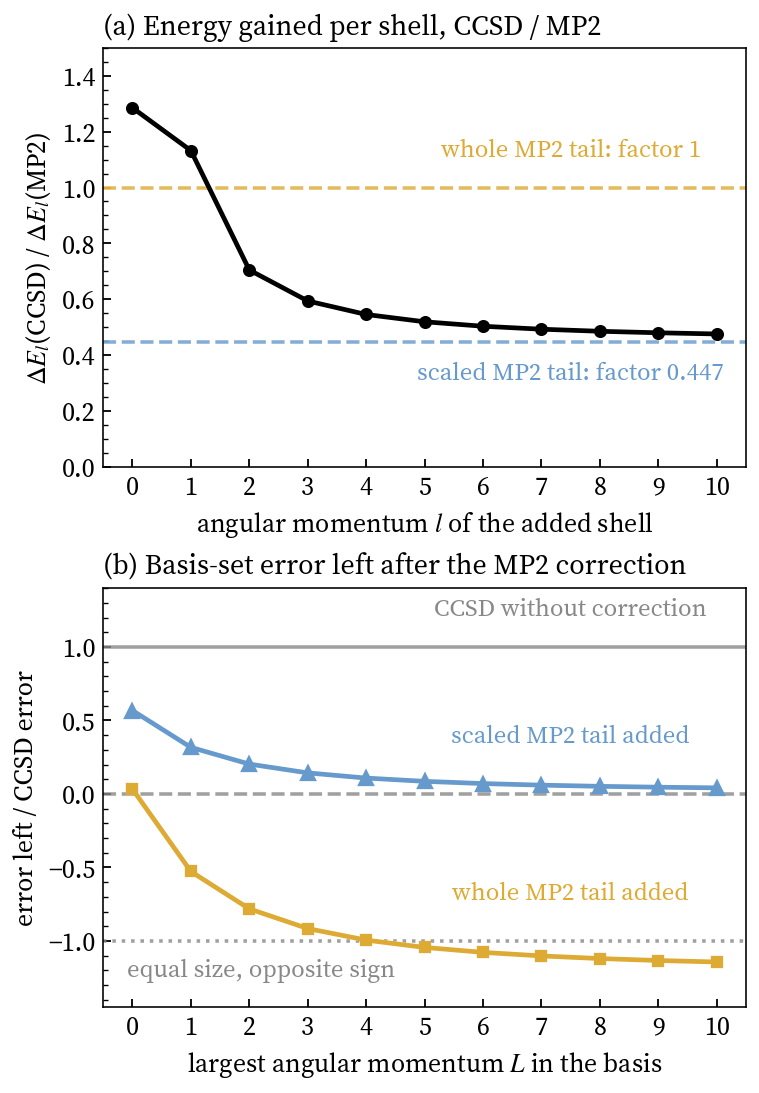

The ground-state energy of helium is calculated with coupled cluster (CCSD, exact for two electrons within a given basis) in a radially complete basis containing angular momenta up to $L$. The missing shells, $l>L$, would lower the energy further. To estimate their contribution, one takes the cheaper second-order method MP2, computes its energy gain from the same shells (the "MP2 tail"), multiplies it by a factor $c$ and adds it to the CCSD energy. Panel (b) shows the result for $c=1$ (yellow) and $c=0.447$ (blue).

**For a basis that stops at $L=2$, which $c$ would remove the CCSD basis-set error completely?**

A. 0.45  
B. 0.56  
C. 0.59  
D. 0.70

**Answer: B.**

The error left, as a fraction of the CCSD error, is $1-cq$, where $q$ is the MP2 tail divided by the CCSD tail. The yellow square at $L=2$ was obtained with $c=1$ and lies near $-0.78$, so $q\approx1.78$. The error vanishes at $c=1/q\approx0.56$.

**Why the others fail**

- **A** is the limit of the black curve for high $l$. There, MP2 gains too much because it lets the repulsion act on an uncorrelated pair, while in CCSD the electrons already avoid each other. The first missing shells lie above this limit, so the correction is too small; the blue triangle at $L=2$ shows how much error survives.
- **C** is the black point at $l=3$, the first missing shell. It suits that shell alone. All later shells have lower ratios, so applying it to the whole tail overshoots by about 5% of the CCSD error.
- **D** is the black point at $l=2$, a shell the basis already contains. It overshoots by about 25%.

The best $c$ is thus an average of the black curve over the missing shells, weighted by their MP2 gains. Raising $L$ removes the highest ratios from that average and moves $c$ towards 0.447, a limit specific to helium.